GALVANIC CURRENT AND REACH IN A THIN ELECTROLYTE FILM

1. Result

Two long, electrically joined metals lie side by side under one electrolyte film. The film has conductivity σ and thickness h. The metals have area polarisation resistances R_a (anode) and R_c (cathode), and their open-circuit potentials differ by ΔE. The current that crosses the joint, per unit width along the joint, is

I₀ = ΔE √(σh) / (√R_a + √R_c).

The potential disturbance decays exponentially on each metal, with the lengths

L_a = √(σh R_a),  L_c = √(σh R_c).

Units: σ in S/m, h in m, R_a and R_c in Ω m², I₀ in A/m.

2. Geometry and signs

The joint is a straight line at x = 0. The anode metal occupies x < 0 and the cathode metal x > 0; both surfaces lie in one plane. Nothing varies along the joint, so all currents are stated per unit width in that direction.

φ(x) is the potential in the film and φ_m the potential of the metals. The electrode potential is

E(x) = φ_m − φ(x),

up to a fixed constant set by the reference electrode. The constant is the same for both metals and drops out of all differences and derivatives.

The interfacial current density i is positive when current passes from metal into film. Positive i is thus net anodic. The film current per width I(x) is positive towards +x.

The index j stands for a or c. E_j is the open-circuit potential of metal j: the value of E at which its net interfacial current is zero. The anode is the metal with the lower value, so

ΔE = E_c − E_a > 0.

3. Premises

P1. Steady state; no charge accumulates in the film.
P2. The film is ohmic, with uniform σ and h. Its upper surface passes no current.
P3. The joined metals form one equipotential: φ_m is constant.
P4. The film potential is uniform across the thickness, so φ depends on x alone.
P5. Each interface is linear over the whole interval from E_a to E_c:
i = (E − E_j)/R_j, with constant R_j.
P6. Both metals are long: E stays bounded as x → −∞ and x → +∞.

R_j in P5 is the ratio of potential displacement to net current density over that whole interval.

4. Charge balance in the film

Ohm's law gives a current density −σ dφ/dx along the film. By P4 it is the same at every height, so multiplication by h gives the current per width:

I = −σh dφ/dx.

By P3, dφ/dx = −dE/dx. Hence

I = σh dE/dx.  (1)

Take a slice of film between x and x + dx. Current I(x) enters on the left and I(x + dx) leaves on the right. Current i dx enters from the metal below, and none passes the top. By P1 the sum vanishes:

I(x) + i dx − I(x + dx) = 0,  so  dI/dx = i.  (2)

Insert (1) and P5 into (2):

σh d²E/dx² = (E − E_j)/R_j.  (3)

Define the displacement u = E − E_j on metal j. Since E_j is constant there, (3) becomes

d²u/dx² = u/L_j²,  L_j = √(σh R_j).  (4)

Dimensions: σh is a conductance (S), and its product with R_j (Ω m²) is an area. L_j is therefore a length.

5. Solution on each metal

The general solution of (4) is a sum of exp(x/L_j) and exp(−x/L_j).

Anode, x < 0: exp(−x/L_a) grows without bound as x → −∞, so P6 removes it. What remains is

E = E_a + A exp(x/L_a).  (5)

Cathode, x > 0: exp(x/L_c) grows without bound as x → +∞, so P6 removes it. What remains is

E = E_c − C exp(−x/L_c).  (6)

A is the upward displacement of the anode at the joint, C the downward displacement of the cathode there.

6. Matching at the joint

Two conditions fix A and C.

First, φ is continuous in an ohmic film with finite current, and φ_m is common. So E is continuous:

E_a + A = E_c − C,  or  A + C = ΔE.  (7)

Second, apply the balance of section 4 to a slice that contains x = 0. Its interfacial current vanishes with its length, because i is finite. So I is continuous, and by (1) so is dE/dx:

A/L_a = C/L_c.  (8)

From (8), C = A L_c/L_a. Insert this into (7):

A (L_a + L_c)/L_a = ΔE.

Therefore

A = ΔE L_a/(L_a + L_c),  C = ΔE L_c/(L_a + L_c).  (9)

The common factor √(σh) cancels in these ratios:

A = ΔE √R_a/(√R_a + √R_c),  C = ΔE √R_c/(√R_a + √R_c).

Consequence: the metal with the larger polarisation resistance takes the larger share of ΔE. The shares depend on neither σ nor h. The potential at the joint is

E(0) = (E_a √R_c + E_c √R_a)/(√R_a + √R_c).

7. Current across the joint

Evaluate (1) at x = 0 with (5) and (9):

I₀ = σh A/L_a = σh ΔE/(L_a + L_c).

Write L_a + L_c = √(σh) (√R_a + √R_c) and cancel one factor √(σh):

I₀ = ΔE √(σh)/(√R_a + √R_c).  (10)

I₀ is positive. Current flows in the film from anode to cathode and returns through the metals.

Circuit reading: (10) is I₀ = ΔE/(Z_a + Z_c) with Z_j = √(R_j/(σh)). Z_j, in Ω m, is the resistance of one half of the film with its interface, multiplied by the width. The two halves act in series.

8. Where the current enters and leaves

From P5 and (5), the net anodic current density at distance d = −x from the joint is

i_a(d) = (A/R_a) exp(−d/L_a).

Its integral over all d ≥ 0 is A L_a/R_a. Since L_a²/R_a = σh, this equals σh A/L_a = I₀. All current that crosses the joint has left the anode metal.

On the cathode, with d = x,

i_c(d) = −(C/R_c) exp(−d/L_c),

and its integral is −C L_c/R_c = −I₀. The net current into the film is zero, as P1 demands.

The part of I₀ that leaves the anode within distance d of the joint is 1 − exp(−d/L_a). A tenth of I₀ comes from beyond d = L_a ln 10.

The largest anodic density is at the joint:

i_a(0) = A/R_a = ΔE/(R_a + √(R_a R_c)).  (11)

Neither σ nor h appears in (11). At fixed R_a, R_c and ΔE, a film with four times the product σh doubles I₀ and doubles both reaches, while the current density at the joint stays the same. The added current comes from a wider strip of metal.

9. Energy balance

Multiply (2) by E and integrate over all x. Since I vanishes at both ends, integration by parts gives

∫ iE dx = −∫ I (dE/dx) dx = −∫ I²/(σh) dx.

Now subtract ∫ iE_j dx. By section 8 it equals E_a I₀ − E_c I₀ = −ΔE I₀. With E − E_j = R_j i this leaves

∫ R_j i² dx + ∫ I²/(σh) dx = ΔE I₀.

The driving power per width, ΔE I₀, is dissipated at the interfaces and in the film. The two parts follow from the exponentials. On metal j, |I| = I₀ exp(−d/L_j) and |i| = (I₀/L_j) exp(−d/L_j), so

film part: I₀² L_j/(2σh),
interface part: R_j I₀²/(2L_j) = I₀² L_j/(2σh).

They are equal on each metal. Summed over both metals, each part is I₀² (L_a + L_c)/(2σh) = ΔE I₀/2. Half of the power is dissipated in the film and half at the interfaces.

10. What "long" means

Replace P6 by finite wetted lengths w_a and w_c, with no film current at the outer ends. On the anode, the solution of (4) with du/dx = 0 at x = −w_a and u(0) = A is

u = A cosh((x + w_a)/L_a)/cosh(w_a/L_a).

By (1), its current at the joint is

I₀ = (σh A/L_a) tanh(w_a/L_a).

The mirror-image solution on the cathode gives

I₀ = (σh C/L_c) tanh(w_c/L_c).

Solve these for A and C, insert them into A + C = ΔE, and use L_j/(σh) = √(R_j/(σh)):

I₀(w) = ΔE √(σh) / [√R_a coth(w_a/L_a) + √R_c coth(w_c/L_c)].  (12)

For positive z,

coth z = 1 + 2/(exp(2z) − 1) > 1.

So finite metals pass less current than (10) states, and (12) tends to (10) when both w_j/L_j grow. A metal is long when w_j is several times L_j, since the correction falls as exp(−2w_j/L_j).

In the opposite limit, w_j ≪ L_j on both sides, coth z → 1/z. Then √R_j L_j/w_j = √(σh) R_j/w_j, and (12) becomes

I₀(w) → ΔE/(R_a/w_a + R_c/w_c).

The film resistance has dropped out; the two interfaces in series set the current.

11. Test of the uniform potential across the film

P4 can be tested on the decaying disturbance. Let y run from the metal surface (y = 0) to the top of the film (y = h), and let u depend on x and y. Take the cathode side, x > 0; the anode side is its mirror image.

The current density is −σ∇φ = σ∇u. With P1 this gives three conditions:

∂²u/∂x² + ∂²u/∂y² = 0 in the film,
∂u/∂y = 0 at y = h,
σ ∂u/∂y = u/R_j at y = 0.

The trial solution

u = cos(k(h − y)) exp(−kx)

satisfies the first two. The third requires

σk sin(kh) = cos(kh)/R_j.

With p = kh and β_j = h/(σR_j) this reads

p tan p = β_j.  (13)

For positive p the tangent must be positive, so p lies between nπ and nπ + π/2 with n = 0, 1, 2, … On each such interval p tan p rises from 0 without bound, which gives one root. The root with n = 0 has the longest decay length, h/p. Those with n ≥ 1 decay over less than h/π.

For the n = 0 root, tan p > p, so p² < β_j. Two consequences follow.

First, the disturbance at the metal surface is cos p times that at the top of the film. The relative difference is

1 − cos p ≤ p²/2 < β_j/2.

Second, the decay length follows from p tan p = p² + p⁴/3 + …, which inverts to p² = β_j − β_j²/3 + … Since h/√β_j = L_j,

1/k = h/p = L_j (1 + β_j/6 + …).  (14)

For β_j ≪ 1 the slowest mode is thus uniform across the film to within β_j/2, and it decays over L_j. This supports P4 for the decaying tail. The amplitude in (10) continues to rest on P4 at the joint itself.

12. Numerical illustration: copper-aluminium wire bond edge

Model. The edge of the bond is treated as a straight, coplanar joint with aluminium as anode and copper as cathode; these roles are assumed. The film is 20 nm thick. The wetted length is 60 µm on each metal, measured away from the edge.

Assumed parameters of the model:
film conductivity σ = 0.01 S/m,
open-circuit difference ΔE = 0.3 V,
aluminium side R_a = 1 Ω m²,
copper side R_c = 0.25 Ω m².

The resistances are taken as constant over the full ΔE, as P5 requires. The results belong to this model edge.

Step 1, reaches from (4):
L_a = √(σh R_a) = 14.1 µm on the aluminium side,
L_c = √(σh R_c) = 7.07 µm on the copper side.

Step 2, current per width from (10):
I₀ = 2.83 × 10⁻⁶ A/m.

Step 3, displacements at the edge from (9):
A = 0.200 V upward on aluminium,
C = 0.100 V downward on copper.

Step 4, anodic density at the edge from (11):
i_a(0) = 0.200 A/m².
A tenth of the current comes from aluminium farther than L_a ln 10 = 32.6 µm from the edge.

Step 5, premises. Equation (12) with the stated wetted lengths gives 99.972 percent of the long-metal current, so P6 holds here to better than one part in a thousand. The film parameters are β_a = 2.00 × 10⁻⁶ and β_c = 8.00 × 10⁻⁶. By section 11, the slowest mode on each metal therefore varies across the film by less than half of these fractions.

The wetted length w, equal on both metals, is varied in the plot of I₀(w) from (12), with σ = 0.01 S/m, h = 20 nm, ΔE = 0.3 V, R_a = 1 Ω m² and R_c = 0.25 Ω m² held fixed. The current first grows in proportion to w, as in the short-metal limit, and then levels off at the long-metal value (10). The two limits cross at w = 11.8 µm, and the full result stays below both.

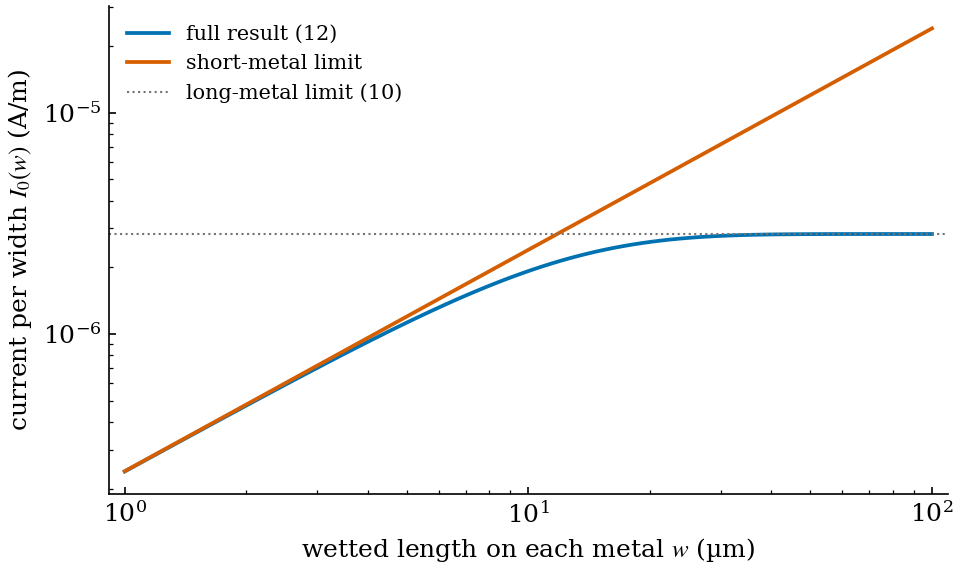

The model edge passes I₀ = 2.83 × 10⁻⁶ A/m, and the disturbance reaches 707 film thicknesses into the aluminium and 354 into the copper.